# Margin comments on beam voltage and resist dose

> For a thin film crossed by fast, nonrelativistic electrons, equal forward-deposited energy density requires an areal charge dose $Q\propto E/\ln(bE/J)$, with $b=\sqrt{\exp(1)/2}$.

**At "fast, nonrelativistic electrons".** $E=qV$ is the kinetic energy after acceleration through the voltage $V$, $q$ the elementary charge, $J$ the mean excitation energy of the film and $n$ its electron density. Logarithms are natural, and $b=$ 1.166. With $C=q^2/(4\pi\varepsilon_0)$, Bethe's law for $J\ll E\ll mc^2$ gives the energy loss per path length:

$$S=\frac{K L}{E},\qquad K=2\pi nC^2,\qquad L=\ln\frac{bE}{J}.$$

**At "forward-deposited".** The electrons enter at normal incidence and go straight through. Their loss is counted as deposited where it occurs, and backscattered electrons are left out. A dose $Q$ brings $Q/q$ electrons per area, so the energy density is $w=QS/q$ and

$$Q=\frac{qw}{S}=\frac{qw}{K}\,\frac{E}{L}.$$

The proportionality holds at fixed $w$, $n$ and $J$.

**At the sign $\propto$: what dimensions settle.** Let each electron of the film contribute independently, so that $S=n\sigma$. The quantity $\sigma$ has the dimension energy × area. If it depends on $C$, $E$ and $J$ alone, then $\sigma=(C^2/E)\,f(E/J)$, because $C$ is energy × length. Hence

$$Q=\frac{qwE}{nC^2f(E/J)}.$$

Dimensions leave the function $f(E/J)$ open; Bethe's law supplies $f=2\pi L$. Under these premises $Q\propto w/n$ at every $w$ and $n$, with no crossover in either.

**At the logarithm: large and small $E/J$.** Put $x=bE/J$, so that $Q\propto x/\ln x$. Differentiation gives the local exponent

$$\frac{d\ln Q}{d\ln E}=1-\frac1L .$$

For large $x$ it approaches 1 from below, with leading correction $-1/L$: dose rises more slowly than beam energy. The exponent vanishes at $L=1$, where $E=\exp(1)J/b$. Below this, as $x\to1$ from above, the formula gives $x/\ln x=1/(x-1)+3/2+\dots$, a rising dose. That branch violates the premise $E\gg J$.

**At $E/\ln(bE/J)$: two voltages compared.** For $r=E_2/E_1$, $L_2=L_1+\ln r$, and therefore

$$\frac{Q_2}{Q_1}=\frac{r}{1+\ln r/L_1}\approx
\begin{cases} r\,(1-\ln r/L_1), & \ln r\ll L_1,\\[2pt] (rL_1/\ln r)\,(1-L_1/\ln r), & \ln r\gg L_1.\end{cases}$$

The crossover $\ln r=L_1$ halves the proportional estimate $r$. Its position follows for two choices of the fixed quantities:

- At fixed $J$ and $E_1$, it lies at $E_2=bE_1^2/J$.
- At fixed energies, it lies at $J=bE_1^2/E_2$. Smaller $J$ brings the ratio towards $r$; as $J\to bE_1$ from below, the formula sends it to zero.

The response to $J$ follows from $\partial\ln Q/\partial\ln J=1/L$. In the ratio the responses of the two doses subtract, leaving $1/L_2-1/L_1=-\ln r/(L_1L_2)$.

**At "thin": small and large thickness.** Along the depth $z$, $dE/dz=-S$ and $d^2E/dz^2=S\,dS/dE$, with $dS/dE=-K(L-1)/E^2$. Expanding the loss over a thickness $t$ and dividing by $t$ gives the mean loss per length

$$\bar S=S\left[1+\frac{Kt(L-1)}{2E^2}+\dots\right].$$

The dose for a prescribed mean energy density is thus lowered by the fraction $\delta_t=Kt(L-1)/(2E^2)$ to first order.

In the opposite limit the film absorbs the whole energy of each electron, and $Q=qwt/E$: dose now falls with voltage. If a small fraction $\eta$ of the energy escapes, this becomes $(qwt/E)(1+\eta+\dots)$. The two leading laws meet at

$$t_\times=\frac{E}{S}=\frac{E^2}{KL}.$$

For $L>0$, $E^2/L$ has its minimum $4J^2$ at $L=1/2$. At fixed $t>4J^2/K$ the same equation therefore gives a crossover energy, taken on the branch $L>1/2$, where $E^2/L$ increases with $E$.

**At "nonrelativistic": the correction in $E/mc^2$.** Let $\tau=E/mc^2$ and $\beta^2=1-(1+\tau)^{-2}$. The relativistic Bethe law for electrons, in the Berger–Seltzer form with the density-effect term set to zero, gives

$$Q_{\rm rel}=\frac{qw\,mc^2\beta^2}{K B},\qquad B=2\ln\frac EJ+\ln\!\left(1+\frac\tau2\right)+F,$$

$$F=\frac{1+\tau^2/8-(2\tau+1)\ln2}{(1+\tau)^2}.$$

At small $\tau$, $mc^2\beta^2=2E(1-3\tau/2+\dots)$ and $B=2L-3\tau/2+\dots$. Consequently

$$\frac{Q_{\rm rel}}{Q}=1-\frac{3\tau}{2}+\frac{3\tau}{4L}+\dots$$

and the local exponent becomes

$$1-\frac1L-\frac{3\tau}{2}\left(1-\frac1{2L}+\frac1{2L^2}\right)+\dots$$

Equating the logarithmic and relativistic reductions defines a crossover energy $E_r$, with the rough solution $\tau\approx2/(3L)$ for large $L$.

At large $\tau$, $\beta^2=1-1/\tau^2+\dots$ and

$$B=2\ln\frac EJ+\ln\frac\tau2+\frac18+\frac{7/4-2\ln2}{\tau}+\dots$$

The growth proportional to $E$ has gone, and $Q_{\rm rel}$ falls logarithmically. The low-energy form $\beta^2\approx2\tau$ meets its ceiling of 1 at $E=mc^2/2=$ 255 keV.

**At the numbers: a model resist.** Take a 50 nm phenolic chemically amplified resist between 20 and 50 keV. The assumed parameters are $n=$ 4 × 10²³ cm⁻³, $J=$ 70 eV and a required energy density $w=$ 2 eV/nm³. The results belong to this model.

| Quantity | lower energy | upper energy |
|---|---:|---:|
| $E$ (keV) | 20 | 50 |
| $L$ | 5.81 | 6.72 |
| $S$ (eV/nm) | 1.51 | 0.701 |
| $Q$ (µC/cm²) | 21.2 | 45.7 |
| $Q_{\rm rel}$ (µC/cm²) | 20.1 | 40.1 |
| Relativistic shift of dose (%) | −5.14 | −12.2 |
| Thickness shift of dose, $-100\,\delta_t$ (%) | −0.157 | −0.0298 |
| $t_\times$ (µm) | 13.2 | 71.3 |

The energy ratio is 2.50. The nonrelativistic dose ratio is 2.16, and the relativistic one is 2.00. Expressed as mean exponents, $\ln(Q_2/Q_1)/\ln r$, these are 0.840 and 0.756. At both energies the relativistic shift is larger in magnitude than the thickness shift.

The plot below shows the thin-film doses $Q$ and $Q_{\rm rel}$ against beam energy at fixed $n=$ 4 × 10²³ cm⁻³, $J=$ 70 eV and $w=$ 2 eV/nm³, with a line proportional to $E$ drawn through the nonrelativistic dose at 20 keV. Above that energy the logarithm keeps $Q$ below the line, and the relativistic correction lowers the dose further. Both gaps widen as the energy rises.

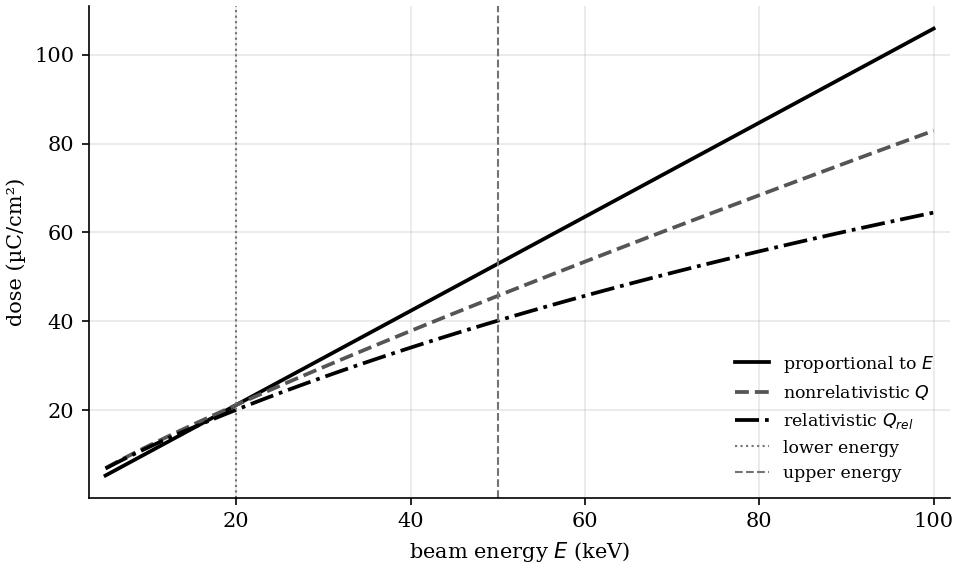

The crossovers fall as follows:

- The formula's dose minimum in $E$ is at 163 eV.
- The thin and fully absorbing laws meet at 827 eV for this thickness.
- The first-order logarithmic and relativistic reductions of the exponent are equal at $E_r=$ 53.5 keV, above the upper beam energy.
- Starting from the lower beam energy, $\ln r=L_1$ would require $E_2=$ 6.66 MeV. This exceeds $mc^2$, so the nonrelativistic premise excludes it.
- At the two stated energies, $\ln r=L_1$ would require $J=$ 9.33 keV. Then $E_1/J=r/b=$ 2.14, which does not meet $E_1\gg J$.

A small fractional increase in $J$ changes the nonrelativistic dose ratio fractionally by −0.0235 times that increase, and the lower-energy nonrelativistic dose fractionally by 0.172 times it.